# Relaxation time and settling velocity of a sphere with slip

## Statement

A sphere of diameter $d=2a$ and density $\rho_p$, moving slowly through a gas of viscosity $\mu$ and density $\rho_g$, has the relaxation time $\tau$ and the terminal settling velocity $v$ given by

$$\tau=\frac{\rho_p d^2\,C}{18\mu},\qquad v=g'\tau,\qquad g'=g(1-\varepsilon),\qquad \varepsilon=\frac{\rho_g}{\rho_p}.\tag{1}$$

Here $g$ is the acceleration of gravity, and the slip factor $C$ is the Stokes drag $3\pi\mu du$ at speed $u$ divided by the actual drag. To leading order in $\varepsilon$, $v=g\tau$. At fixed temperature, $v$ then scales as $d^2$ in the continuum limit and as $d/p$ in the free-molecular limit, where $p$ is the pressure.

**Conventions.** The gas has temperature $T$ and molecular mass $m_g$, so $\rho_g=pm_g/k_BT$. Its most probable and mean molecular speeds are $c_m=\sqrt{2k_BT/m_g}$ and $\bar c=2c_m/\sqrt\pi$. The mean free path $\lambda$ is defined through $\mu=\rho_g\bar c\lambda/2$. The Knudsen number, speed ratio and Reynolds number follow:

$$\lambda=\frac{\pi\mu\bar c}{4p},\qquad \mathrm{Kn}=\frac{2\lambda}{d},\qquad S=\frac{u}{c_m},\qquad \mathrm{Re}=\frac{\rho_g ud}{\mu}.$$

**Premises.**

1. The gas is ideal, unbounded, isothermal and at rest, and $\mu$ does not depend on $p$.
2. The sphere is rigid, does not rotate and has the gas temperature. The forces on it are weight, buoyancy and drag. Its velocity is an average over thermal fluctuations.
3. An assumed fraction $\sigma$ of the molecules that strike it, $0<\sigma\le1$, is re-emitted diffusely at temperature $T$. The rest are reflected specularly.
4. The drag is linear and quasi-steady: $S\ll1$, $\mathrm{Re}\ll1$ and $\varepsilon\ll1$. The section on finite speed relaxes the first two conditions.

**Limits.** With $\delta=1+\pi\sigma/8$, the continuum and free-molecular relaxation times are

$$\tau_c=\frac{\rho_p d^2}{18\mu}\quad(\mathrm{Kn}\to0),\qquad \tau_f=\frac{\pi\rho_p\bar c\,d}{16\,\delta\,p}\quad(\mathrm{Kn}\to\infty).\tag{2}$$

They cross where the product of pressure and diameter equals

$$(pd)_\times=\frac{9\pi\mu\bar c}{8\delta}.\tag{3}$$

The limits are joined by a model interpolation with an assumed constant $G>0$:

$$C=1+\mathrm{Kn}\left[A+(Q-A)e^{-G/\mathrm{Kn}}\right],\qquad A=\frac{2-\sigma}{\sigma},\qquad Q=\frac{9}{4\delta}.\tag{4}$$

**Leading corrections.** In the table, $B=1-(Q-A)G$ and $v_\infty=\sqrt{2\rho_p dg'/3\rho_g}$. The numbers $S$ and $\mathrm{Re}$ are taken at $u=v$, and $z$ is the distance fallen from rest in time $t$.

| Regime | Leading term and first correction |
|---|---|
| $A\,\mathrm{Kn}\ll1$ | $\tau\simeq\tau_c\,(1+A\,\mathrm{Kn})$ |
| $\mathrm{Kn}\gg1$, within model (4) | $\tau\simeq\tau_f\,[1+B/(Q\,\mathrm{Kn})]$ |
| $\mathrm{Kn}\to\infty$, $S\ll1$ | $v\simeq g'\tau_f\,[1-S^2/(5\delta)]$ |
| $\mathrm{Kn}\to\infty$, $S\gg1$ | $v\simeq v_\infty\,[1-\sigma\sqrt\pi/(6S)]$ |
| $\mathrm{Kn}\to0$, $\mathrm{Re}\ll1$ | $v\simeq g'\tau_c\,(1-3\,\mathrm{Re}/16)$ |
| $t\ll\tau$ | $z\simeq\tfrac12g't^2\,[1-t/(3\tau)]$ |
| $t\gg\tau$ | $z\simeq v\,(t-\tau)$ |

## Dimensional analysis and equation of motion

For a given gas and $\sigma$, the steady drag $F$ depends on $u$, $d$, $\mu$, $\rho_g$ and $\bar c$. These six quantities contain three dimensions and so form three groups: $F/(\mu du)$, $\mathrm{Kn}$ and $S$. The Reynolds number is the combination $\mathrm{Re}=2\sqrt\pi\,S/\mathrm{Kn}$. Linearity in $u$ removes $S$ and leaves

$$F=\frac{3\pi\mu du}{C(\mathrm{Kn},\sigma)}.$$

The sphere has mass $m=\pi\rho_pd^3/6$, and by Archimedes' principle its weight less buoyancy is $mg'$. With $u$ positive downward, Newton's law $m\dot u=mg'-F$ becomes

$$\dot u=g'-\frac u\tau,\qquad u(t)=v+[u(0)-v]\,e^{-t/\tau},\tag{5}$$

where $\tau=mC/(3\pi\mu d)$ and $v=g'\tau$. This proves (1).

The exponents in (2) follow from the same groups. Continuum drag without slip does not contain the molecular speed, so $C$ is constant and $\tau\propto\rho_pd^2/\mu$. Collisionless drag does not contain the viscosity. Since $\mathrm{Kn}\propto\mu$, this requires $C\propto\mathrm{Kn}$, and hence $\tau\propto\rho_pd/(\rho_g\bar c)\propto d/p$ at fixed $T$.

At any Knudsen number and fixed $T$, $\tau/d^2$ is a function of the product $pd$. Multiplying $d$ by a factor $k$ and dividing $p$ by $k$ therefore multiplies $\tau$ by $k^2$.

## Small Knudsen number

**Slip length.** We adopt Maxwell's closure: molecules arriving at the surface have the velocity distribution of the adjacent sheared gas. Let that gas slide at speed $u_s$ under a shear stress $\Sigma$. The arriving molecules carry half of the stress, and their mass flux is $\rho_g\bar c/4$. The surface retains the fraction $\sigma$ of their tangential momentum, so

$$\Sigma=\sigma\left(\tfrac14\rho_g\bar c\,u_s+\tfrac12\Sigma\right).$$

Solving gives $u_s=b\Sigma/\mu$, with the slip length $b=A\lambda$.

**Drag.** In the frame of the sphere, with $\theta$ measured from the downstream direction, the Stokes equations have the solution

$$u_r=u\cos\theta\left(1-2\alpha\frac ar+2\gamma\frac{a^3}{r^3}\right),\qquad u_\theta=-u\sin\theta\left(1-\alpha\frac ar-\gamma\frac{a^3}{r^3}\right),$$

with excess pressure $-2\mu u\alpha a\cos\theta/r^2$. The surface shear stress is $-6\gamma\mu u\sin\theta/a$. Integrating the normal and shear stresses over the sphere gives $F=8\pi\mu au\alpha$.

Impermeability requires $1-2\alpha+2\gamma=0$, and the slip condition requires $1-\alpha-\gamma=6\gamma b/a$. Thus $\gamma=1/[4(1+3b/a)]$ and $\alpha=\gamma+1/2$, so that

$$C=\frac{3}{4\alpha}=\frac{1+3b/a}{1+2b/a}.\tag{6}$$

Since $b/a=A\,\mathrm{Kn}$, expansion gives $C=1+A\,\mathrm{Kn}+O(\mathrm{Kn}^2)$. This proves the first limit in (2) and its correction. For a nearly specular surface with $b\gg a$, (6) gives instead $C\simeq3/2-a/(4b)$.

## Large Knudsen number

As $\mathrm{Kn}\to\infty$, the molecules reach the sphere with an undisturbed drifting Maxwell distribution. Let $x$ be the cosine of the angle between the stream and the inward normal of a surface element. Put $w=Sx$ and define

$$J_k(w)=\frac1{\sqrt\pi}\int_0^\infty\xi^k e^{-(\xi-w)^2}\,d\xi .$$

The incident mass flux is $\rho_gc_mJ_1$, and the incident flux of normal momentum is $\rho_gc_m^2J_2$. The force has three parts:

- Incidence and specular reflection together exert the normal stress $(2-\sigma)\rho_gc_m^2J_2$.
- Diffusely emitted molecules leave with mean normal speed $\sqrt\pi c_m/2$ and add the normal stress $\sigma\sqrt\pi\rho_gc_m^2J_1/2$.
- The same molecules give up their mean incident tangential velocity $u\sqrt{1-x^2}$.

Projecting these on the stream and summing over the surface gives

$$F=2\pi a^2\rho_gc_m^2\int_{-1}^{1}\left[(2-\sigma)xJ_2+\frac{\sigma\sqrt\pi}{2}xJ_1+\sigma S(1-x^2)J_1\right]dx.\tag{7}$$

For small $w$,

$$J_1\simeq\frac{1+w^2}{2\sqrt\pi}+\frac w2,\qquad J_2\simeq\frac14+\frac{w}{\sqrt\pi}+\frac{w^2}{2}+\frac{w^3}{3\sqrt\pi}.$$

The terms of the integrand that are odd in $x$ cancel, and the rest give

$$F=\frac{4\pi}{3}a^2\rho_g\bar c\,u\left[\delta+\frac{S^2}{5}+O(S^4)\right].\tag{8}$$

The linear term is Epstein's drag. It yields $\tau_f=mu/F=\rho_pa/(\delta\rho_g\bar c)$, which is the second limit in (2) because $\rho_g\bar c=8p/(\pi\bar c)$. Dividing by $\tau_c$ gives $C\to Q\,\mathrm{Kn}$. Over the whole range of $\sigma$, $\tau_f$ changes by the factor $1+\pi/8$.

## The crossover and the local exponents

Setting $\tau_c=\tau_f$ gives $\mathrm{Kn}_\times=1/Q$, which is (3). It defines a diameter $d_\times$ at given pressure and a pressure $p_\times$ at given diameter, with $d/d_\times=p/p_\times=1/(Q\,\mathrm{Kn})$.

The exponential in (4) vanishes faster than any power as $\mathrm{Kn}\to0$, so (4) reproduces $1+A\,\mathrm{Kn}$. For large $\mathrm{Kn}$, expanding the exponential gives

$$C=Q\,\mathrm{Kn}+B+O(1/\mathrm{Kn}).$$

The slope agrees with (8). The constant $B$ contains $G$ and is a property of the interpolation.

Define the logarithmic slope

$$\beta=\frac{d\ln C}{d\ln\mathrm{Kn}}=\frac{A\,\mathrm{Kn}+(Q-A)(\mathrm{Kn}+G)e^{-G/\mathrm{Kn}}}{C}.$$

It behaves as $A\,\mathrm{Kn}$ for small $\mathrm{Kn}$ and as $1-B/(Q\,\mathrm{Kn})$ for large $\mathrm{Kn}$. If $\mu\propto T^\omega$ while $\rho_p$, $\sigma$ and $G$ are constant, then $\mathrm{Kn}\propto T^{\omega+1/2}/(pd)$, and differentiation of (1) gives

$$\frac{\partial\ln\tau}{\partial\ln d}=2-\beta,\qquad \frac{\partial\ln\tau}{\partial\ln p}=-\beta,\qquad \frac{\partial\ln\tau}{\partial\ln T}=-\omega+\left(\omega+\tfrac12\right)\beta.$$

The scaling thus passes from $d^2T^{-\omega}$ at $\beta=0$ to $d\,T^{1/2}/p$ at $\beta=1$.

## The other parameters

The crossover diameters and pressures below are given to leading order in $\varepsilon$, that is, with $g'=g$.

### Finite speed

In the free-molecular regime, setting (8) equal to $mg'$ gives the factor $1-S^2/(5\delta)$ in the table.

For $S\gg1$, $J_k\simeq w^k$ on the windward side and $J_k\simeq0$ on the lee side. The integral in (7) becomes $S^2/2+\sigma\sqrt\pi S/6+O(1)$, so

$$F=\pi a^2\rho_gu^2\left[1+\frac{\sigma\sqrt\pi}{3S}+O(S^{-2})\right].$$

Balancing this against $mg'$ gives $v_\infty$ and its correction. The law $v\propto d/p$ is then replaced by $v\propto(d/p)^{1/2}$. The two asymptotes meet at $v=4\delta\bar c/3$, which corresponds to the pressure

$$p_S=\frac{3\pi\rho_pgd}{64\,\delta^2}.$$

In the continuum regime, Oseen's law for small $\mathrm{Re}$ multiplies the Stokes drag by $1+3\,\mathrm{Re}/16$. Inverting this factor gives the tabulated correction to $v$. The Reynolds number formed with the speed $g\tau_c$ is $(d/d_{\mathrm{Re}})^3$, where

$$d_{\mathrm{Re}}=\left(\frac{18\mu^2}{\rho_g\rho_pg}\right)^{1/3}.$$

The $d^2$ law therefore requires $d_\times\ll d\ll d_{\mathrm{Re}}$. Because $d_\times\propto p^{-1}$ and $d_{\mathrm{Re}}\propto p^{-1/3}$, this interval narrows as the pressure falls. It closes at $p_w=p\,(d_\times/d_{\mathrm{Re}})^{3/2}$, a value independent of the pressure at which the right side is evaluated.

### Density ratio

Buoyancy lowers $v$ by the fraction $\varepsilon$. The same ratio compares the response time of the gas with that of the sphere. In the continuum limit, the viscous diffusion time $\rho_ga^2/\mu$ equals $(9\varepsilon/2)\,\tau_c$. In the free-molecular limit, the molecular transit time $d/\bar c$ equals $2\delta\varepsilon\,\tau_f$. For $\varepsilon\ll1$ the gas thus adjusts faster than the sphere in both limits, as premise 4 requires.

### Time and height of fall

Integrating (5) from rest gives

$$z=v\tau\left(\frac t\tau-1+e^{-t/\tau}\right),$$

whose expansions for small and large $t/\tau$ are the last two rows of the table. For a fall through a height $H$, put $h=H/(v\tau)$. Inverting the two expansions gives the fall time

$$t_H\simeq\sqrt{\frac{2H}{g'}}\left(1+\frac{\sqrt{2h}}{6}\right)\quad(h\ll1),\qquad t_H\simeq\frac Hv+\tau\quad(h\gg1).$$

In the free-molecular regime $h=(p/p_H)^2$, with

$$p_H=\frac{\pi\rho_p\bar c\,d}{16\,\delta}\sqrt{\frac gH}.$$

For $p\gg p_H$ the leading term of the fall time is proportional to $p$. For $p\ll p_H$ the sphere covers the distance in nearly free fall, before it reaches $v$.

### Brownian motion

Einstein's relation gives the diffusion coefficient $D=k_BT\tau/m$. For $t\gg\tau$, the variance of the vertical displacement about its mean is $s_z^2\simeq2Dt$. The ratio $D/v=k_BT/(mg')$ does not contain $C$. At $t=H/v$, with $h\gg1$,

$$s_z^2\simeq H^2\left(\frac{d_B}{d}\right)^3,\qquad d_B=\left(\frac{12k_BT}{\pi\rho_pgH}\right)^{1/3}.$$

Drift dominates for $d\gg d_B$ and diffusion for $d\ll d_B$. This crossover is independent of pressure.

## Numbers for a silicon particle in nitrogen

Take $d$ = 0.5 µm, $p$ = 100 Pa, $T$ = 300 K, $m_g$ = 28 amu, $g$ = 9.81 m/s² and $H$ = 0.1 m. The particle and the gas are represented by a model with the assumed values $\rho_p$ = 2300 kg/m³, $\mu$ = 1.8 × 10⁻⁵ Pa s, $\sigma$ = 1 and $G$ = 1. All results below belong to this model.

The constants are $\delta$ = 1.39, $A$ = 1, $Q$ = 1.62 and $B$ = 0.384. The gas has $\bar c$ = 476 m/s and $\lambda$ = 67.3 µm, so $\mathrm{Kn}$ = 269 and the sphere is in the free-molecular regime.

The continuum time $\tau_c$ = 1.77 × 10⁻⁶ s is multiplied by $C$ = 436. The results are **$\tau$ = 0.773 ms** and **$v$ = 7.58 mm/s**. The relaxation time exceeds $\tau_f$ by the fraction 8.86 × 10⁻⁴, against 8.83 × 10⁻⁴ from the leading correction.

Premise 4 is met, with $S$ = 1.80 × 10⁻⁵, $\mathrm{Re}$ = 2.36 × 10⁻⁷ and $\varepsilon$ = 4.88 × 10⁻⁷. The relaxation length $v\tau$ is 5.86 µm. The fall through $H$ takes 13.2 s, with a root-mean-square Brownian spread of 0.749 mm.

For the same sphere at other pressures, (1) and (4) give:

| $p$ (Pa) | $\mathrm{Kn}$ | $C$ | $\beta$ | $\tau$ (s) | $v$ (m/s) |
|---|---|---|---|---|---|
| 1 | 2.69 × 10⁴ | 4.35 × 10⁴ | 1.00 | 0.0772 | 0.758 |
| 100 | 269 | 436 | 0.999 | 7.73 × 10⁻⁴ | 0.00758 |
| 10⁴ | 2.69 | 4.84 | 0.881 | 8.58 × 10⁻⁶ | 8.42 × 10⁻⁵ |
| 10⁵ | 0.269 | 1.27 | 0.226 | 2.26 × 10⁻⁶ | 2.22 × 10⁻⁵ |
| 10⁶ | 0.0269 | 1.03 | 0.0262 | 1.82 × 10⁻⁶ | 1.78 × 10⁻⁵ |

The asymptotes cross at $\mathrm{Kn}_\times$ = 0.619, where (4) exceeds each of them by the factor 1.69. The crossovers lie as follows:

| Held fixed | Crossover | Value |
|---|---|---|
| diameter | quadratic to linear drag, $p_S$ | 8.57 × 10⁻⁴ Pa |
| diameter | free fall to steady settling, $p_H$ | 0.765 Pa |
| diameter | free-molecular to continuum, $p_\times$ | 4.35 × 10⁴ Pa |
| pressure | diffusion to drift, $d_B$ | 19.1 nm |
| pressure | free-molecular to continuum, $d_\times$ | 218 µm |
| pressure | onset of gas inertia, $d_{\mathrm{Re}}$ | 613 µm |

Since $p_S\ll p_H$, a falling pressure brings this sphere into free fall over $H$ before its drag becomes quadratic. At 100 Pa the ratio $d_{\mathrm{Re}}/d_\times$ is 2.8 and no diameter meets the condition $d_\times\ll d\ll d_{\mathrm{Re}}$ for the $d^2$ law. The two crossover diameters coincide at $p_w$ = 21.1 Pa. The particle itself satisfies $p_H\ll p\ll p_\times$ and $d_B\ll d\ll d_\times$, so it settles steadily over $H$ with $v\propto d/p$.

How far can the pressure rise before this $1/p$ law fails? The plot shows $\tau$ from (1) and (4) against $p$, together with the two limits (2), for $d$ = 0.5 µm, $T$ = 300 K, $\sigma$ = 1 and $G$ = 1. The relaxation time follows $\tau_f\propto1/p$ well below $p_\times$ = 4.35 × 10⁴ Pa, exceeds both asymptotes by the factor 1.69 at that pressure, and levels off toward $\tau_c$ = 1.77 × 10⁻⁶ s above it.

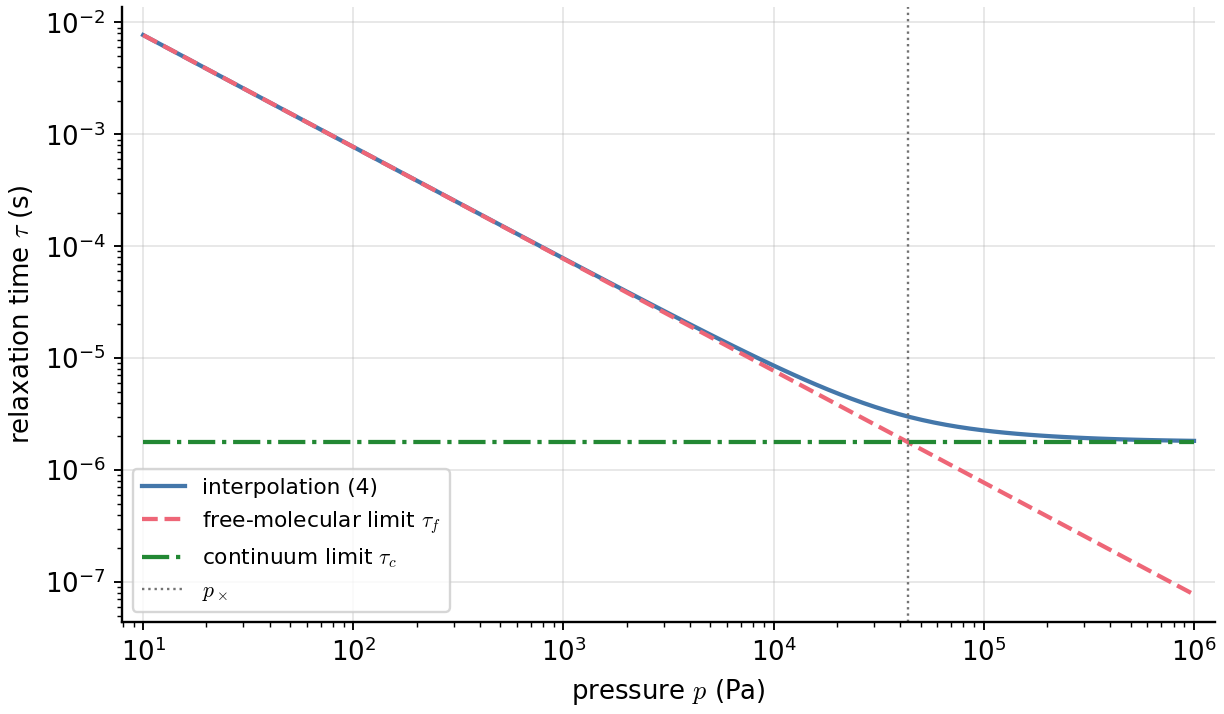

